# Angular distribution of recombinative desorption over a one-dimensional barrier

## Question

A flat model metal surface has been dosed with atomic hydrogen. The dosing has ended, the adsorbed atoms have reached the surface temperature $T$, and pairs of atoms recombine and leave as H$_2$ into vacuum. In the reverse process, an arriving molecule dissociates if the kinetic energy of its motion along the surface normal exceeds $E_0$, and is reflected otherwise.

(a) Derive the angular distribution of the desorbing flux by detailed balance.

(b) Derive it again from the motion of molecules that leave the top of the barrier.

(c) State what each derivation assumes.

(d) Evaluate the result for a model barrier, and recover a barrier from a flux ratio.

## Conventions

The angle $\theta$ is measured from the outward surface normal, with $0\le\theta<\pi/2$. The flux $D(\theta)$ is the number of molecules that leave a fixed area of surface per unit time, per unit of that area and per unit solid angle. The area is the true surface area, not its projection along the line of sight. The solid-angle element is $d\omega=\sin\theta\,d\theta\,d\varphi$.

The mass of the molecule is $m$, and $k$ is the Boltzmann constant. Energies are counted from a molecule at rest far from the surface. The symbol $E$ denotes translational energy alone. The barrier enters through the ratio

$$b=\frac{E_0}{kT}.$$

## Result to be proved

$$\boxed{\frac{D(\theta)}{D(0)}=\frac{E_0+kT\cos^2\theta}{(E_0+kT)\cos\theta}\,\exp\!\left(-\frac{E_0}{kT}\tan^2\theta\right)}$$

## (a) First derivation: detailed balance with a gas (6 marks)

**Step 1: the arriving flux.** Let the surface first be in equilibrium with H$_2$ gas of number density $n$ at temperature $T$. The gas has the Maxwell distribution

$$f(v)=n\left(\frac{m}{2\pi kT}\right)^{3/2}e^{-mv^2/2kT}.$$

Molecules with speed $v$ whose path makes the angle $\theta$ with the normal approach the surface with normal velocity $v\cos\theta$. The volume element of velocity space is $v^2\,dv\,d\omega$. The number arriving per unit area and time is therefore

$$f(v)\,v\cos\theta\;v^2\,dv\,d\omega .$$

**Step 2: the part that dissociates.** The normal energy is $\tfrac12 m(v\cos\theta)^2=E\cos^2\theta$. The dissociation probability is thus

$$S(E,\theta)=\begin{cases}1, & E\cos^2\theta>E_0,\\ 0, & E\cos^2\theta<E_0.\end{cases}$$

At a fixed angle, the molecules that dissociate are those with total translational energy above $E_0/\cos^2\theta$.

**Step 3: reversal.** In equilibrium, detailed balance equates the rate of each process with the rate of its time-reversed process. Time reversal turns the velocity $\mathbf v$ of an arriving molecule into $-\mathbf v$. A molecule that arrives along a given line and dissociates is thus matched by a molecule that forms on the surface and leaves along the same line, with the same speed and the same angle from the normal. The desorbing flux in each element $dv\,d\omega$ equals the dissociating flux in that element.

**Step 4: removal of the gas.** Desorption is a process of the adsorbed layer. If this layer stays thermally distributed at $T$ when the gas is removed, the velocity distribution of the desorbing molecules keeps its form. The coverage left by the atomic dosing may differ from the coverage in equilibrium with the gas. By premise this changes the desorption rate by a factor $A$ that is common to all velocities.

**Step 5: integration over speed.** Steps 1 to 4 give

$$D(\theta)=A\,n\left(\frac{m}{2\pi kT}\right)^{3/2}\cos\theta\int_{v_c}^{\infty}v^3e^{-mv^2/2kT}\,dv,\qquad \tfrac12mv_c^2=\frac{E_0}{\cos^2\theta}.$$

With $E=\tfrac12mv^2$ one has $v^3\,dv=2E\,dE/m^2$. Setting $y=E/kT$ then gives

$$D(\theta)=A\,n\left(\frac{m}{2\pi kT}\right)^{3/2}\frac{2(kT)^2}{m^2}\,\cos\theta\int_{b/\cos^2\theta}^{\infty}y\,e^{-y}\,dy .$$

The factor in front simplifies to

$$\left(\frac{m}{2\pi kT}\right)^{3/2}\frac{2(kT)^2}{m^2}=\frac1\pi\sqrt{\frac{kT}{2\pi m}} .$$

Integration by parts gives $\int_a^\infty y\,e^{-y}dy=(1+a)e^{-a}$. With $a=b/\cos^2\theta$,

$$D(\theta)=\frac{A\,n}{\pi}\sqrt{\frac{kT}{2\pi m}}\;\frac{b+\cos^2\theta}{\cos\theta}\;e^{-b/\cos^2\theta}.$$

**Step 6: the ratio.** At $\theta=0$ the angular factor is $(b+1)e^{-b}$. Division cancels $A$, $n$ and the square root. Since $1/\cos^2\theta-1=\tan^2\theta$,

$$\frac{D(\theta)}{D(0)}=\frac{b+\cos^2\theta}{(b+1)\cos\theta}\,e^{-b\tan^2\theta}.$$

Multiplying numerator and denominator of the fraction by $kT$ gives the boxed result.

## (b) Second derivation: motion away from the barrier top (6 marks)

This derivation uses neither a gas nor a dissociation probability. It starts from molecules at the barrier and follows them outward.

**Step 1: the potential.** Let the centre of mass of the molecule move in a potential $V(z)$ that depends on the height $z$ alone. The barrier top is at $z=z_b$, with $V(z_b)=E_0$. Outside it, $V(z)<E_0$ for $z>z_b$, and $V\to0$ far from the surface.

**Step 2: the flux over the top.** The molecules that cross the plane $z=z_b$ outward are supplied by the thermal adsorbed layer. By premise their momenta at this plane have the thermal weight

$$\exp\!\left(-\frac{p_z^2+p_\parallel^2}{2mkT}\right),\qquad p_z>0 .$$

The number crossing per unit time carries the additional factor $p_z/m$. Let $\varepsilon=p_z^2/2m$ be the normal kinetic energy at the top, and $\eta=p_\parallel^2/2m$ the kinetic energy parallel to the surface. Then

$$\frac{p_z}{m}\,dp_z=d\varepsilon,\qquad d^2p_\parallel\;\to\;2\pi p_\parallel\,dp_\parallel=2\pi m\,d\eta ,$$

where the second relation includes the integral over azimuth. Among the crossing molecules, $\varepsilon$ and $\eta$ are independent, and their normalized joint density is

$$w(\varepsilon,\eta)=\frac{1}{(kT)^2}\,e^{-(\varepsilon+\eta)/kT},\qquad \varepsilon,\eta>0 .$$

**Step 3: the descent.** The force $-dV/dz$ acts along the normal, so $p_\parallel$ and $\eta$ are conserved. Conservation of energy raises the normal kinetic energy from $\varepsilon$ to $\varepsilon+E_0$. A molecule that crosses the top with $\varepsilon>0$ is not turned back, because $V(z)<E_0$ farther out. Far from the surface, the squared ratio of parallel to normal momentum is

$$\tan^2\theta=\frac{\eta}{E_0+\varepsilon}.$$

**Step 4: the fraction outside a cone.** Let $G(\theta)$ be the fraction of molecules that leave at an angle larger than $\theta$. Such a molecule satisfies $\eta>(E_0+\varepsilon)\tan^2\theta$. For a given $\varepsilon$, the exponential distribution of $\eta$ assigns this condition the probability $\exp[-(E_0+\varepsilon)\tan^2\theta/kT]$. With $x=\varepsilon/kT$ and $t=\tan^2\theta$,

$$G=\int_0^\infty e^{-x}\,e^{-t(b+x)}\,dx=\frac{e^{-bt}}{1+t}.$$

Because $1+\tan^2\theta=1/\cos^2\theta$,

$$G(\theta)=\cos^2\theta\;e^{-b\tan^2\theta}.$$

This equals 1 at $\theta=0$ and tends to 0 as $\theta\to\pi/2$, as a fraction outside a cone must.

**Step 5: flux per solid angle.** Let $J$ be the flux integrated over all outward directions. The distribution does not depend on azimuth, so

$$G(\theta)=\frac{1}{J}\int_\theta^{\pi/2}D(\theta')\,2\pi\sin\theta'\,d\theta',\qquad \frac{D(\theta)}{J}=-\frac{1}{2\pi\sin\theta}\frac{dG}{d\theta}.$$

The derivative is

$$\frac{dG}{d\theta}=-2\sin\theta\left(\cos\theta+\frac{b}{\cos\theta}\right)e^{-b\tan^2\theta}.$$

The first term comes from $\cos^2\theta$. The second comes from the exponent, whose derivative is $-2b\sin\theta/\cos^3\theta$. Hence

$$\frac{D(\theta)}{J}=\frac{1}{\pi}\,\frac{b+\cos^2\theta}{\cos\theta}\,e^{-b\tan^2\theta}.$$

At $\theta=0$ this is $(b+1)/\pi$. Division by this value gives the boxed result again.

## Check by the mean energy

The two routes can also be compared through a quantity that was not used to obtain the angular distribution: the mean translational energy per desorbed molecule, averaged over all directions.

In the second route it is the mean of $E_0+\varepsilon+\eta$. Both $\varepsilon$ and $\eta$ have mean $kT$, so

$$\langle E\rangle=E_0+2kT .$$

In the first route, at fixed $y=E/kT>b$, the allowed directions satisfy $\cos^2\theta>b/y$. Integrating $\cos\theta\sin\theta$ over them gives $\tfrac12(1-b/y)$. The flux at energy $y$ is thus proportional to $y\,(1-b/y)\,e^{-y}=(y-b)e^{-y}$, and

$$\frac{\langle E\rangle}{kT}=\frac{\int_b^\infty y(y-b)e^{-y}\,dy}{\int_b^\infty (y-b)e^{-y}\,dy}=b+2 .$$

The two values agree.

## (c) What each route assumes (4 marks)

**Both routes** use these premises:

- The barrier has the single height $E_0$ at every lateral position, whatever the rotational and vibrational state or the orientation of the molecule.
- Translation is classical. There is no transmission at normal energies below $E_0$ and no reflection above it.
- The adsorbed layer has one temperature $T$, and its coverage affects a common factor of the flux.

**The first route** also assumes detailed balance between dissociation and recombination, and the step-shaped dissociation probability. It needs the Maxwell distribution of the reference gas. It does not need the shape of the potential, because the dissociation probability replaces the trajectory.

**The second route** also assumes that the outgoing molecules have thermal momenta at the barrier top, even though no gas supplies molecules from outside. It needs a potential that stays below $E_0$ beyond the top and acts along the normal, so that parallel momentum is conserved. Internal energy must not be exchanged with translation during the descent. This route does not need detailed balance, because it follows the outgoing molecules directly.

The premises are connected. In the potential $V(z)$, an arriving molecule with normal energy below $E_0$ is turned back before the top, while one with normal energy above $E_0$ passes it. If every molecule that passes inward dissociates and joins the thermal layer, the step-shaped probability of the first route follows.

## Consequences of the formula

**No barrier.** For $b=0$ the ratio becomes $\cos\theta$, the cosine law.

**Narrowing.** With $t=\tan^2\theta$, division of the result by $\cos\theta$ gives

$$\frac{D(\theta)}{D(0)\cos\theta}=\left(1+\frac{b\,t}{b+1}\right)e^{-bt}.$$

For $b>0$ and $t>0$, the bracket is smaller than $1+bt$, which is smaller than $e^{bt}$. The right-hand side is thus smaller than 1. A positive barrier makes the distribution narrower than the cosine law at every angle off the normal.

**Monotonic decrease.** With $c=\cos^2\theta$, logarithmic differentiation gives

$$\frac{d\ln D}{d\theta}=-\tan\theta\;\frac{c^2+bc+2b^2}{c\,(b+c)}.$$

This is negative for $0<\theta<\pi/2$. The flux falls steadily from the normal and reaches half its normal value at one angle.

**Near the normal.** Expansion to second order in $\theta$ gives

$$\frac{D(\theta)}{D(0)}=1-\frac{N}{2}\theta^2+O(\theta^4),\qquad N=\frac{2b^2+b+1}{b+1}.$$

The function $\cos^N\theta$ has the same expansion to this order. The exponent $N$ therefore describes the curvature of the peak.

## (d) Numerical evaluation (4 marks)

The surface temperature is 200 K. The model barrier has the assumed height $E_0=$ 0.1 eV. Then $kT=$ 17.2 meV and $b=$ 5.80. The table lists the flux ratio, the cosine law for comparison, and the fraction $1-G(\theta)$ of all desorbing molecules that leave within the angle $\theta$ of the normal.

| $\theta$ (degrees) | $D(\theta)/D(0)$ | $\cos\theta$ | $1-G(\theta)$ |
|---|---|---|---|
| 15 | 0.676 | 0.966 | 0.385 |
| 30 | 0.161 | 0.866 | 0.892 |
| 45 | 0.00396 | 0.707 | 0.998 |

The flux is half its normal value at $\theta=$ 19.6 degrees. The curvature exponent is $N=$ 10.9. The mean translational energy of the desorbed molecules is $E_0+2kT=$ 0.134 eV.

The plot below shows the flux ratio against the angle at $T=$ 200 K for the model barrier, for two lower barriers and for no barrier. All curves start at 1 and fall steadily, and the higher the barrier, the more closely the flux is concentrated around the normal.

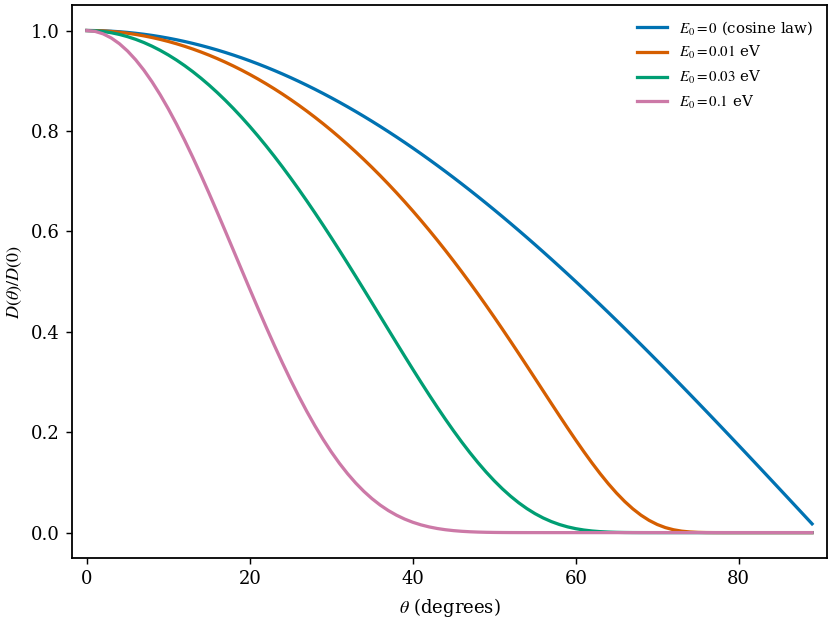

**A barrier from a flux ratio.** Let a second model surface at the same temperature give the made-up reading $D(\theta)/D(0)=$ 0.25 at $\theta=$ 30 degrees. At fixed angle, again with $c=\cos^2\theta$,

$$\frac{\partial}{\partial b}\ln\frac{D(\theta)}{D(0)}=\sin^2\theta\left[\frac{1}{(b+c)(b+1)}-\frac1c\right].$$

For $b>0$ one has $(b+c)(b+1)>c$, so the derivative is negative and a reading fixes at most one $b$. Solving the boxed equation numerically gives $b=$ 4.45, hence

$$E_0=b\,kT$$

with the value 0.0767 eV. The reading is larger than the ratio in the table at the same angle, and the barrier is accordingly lower than that of the first surface. Both barriers belong to the model.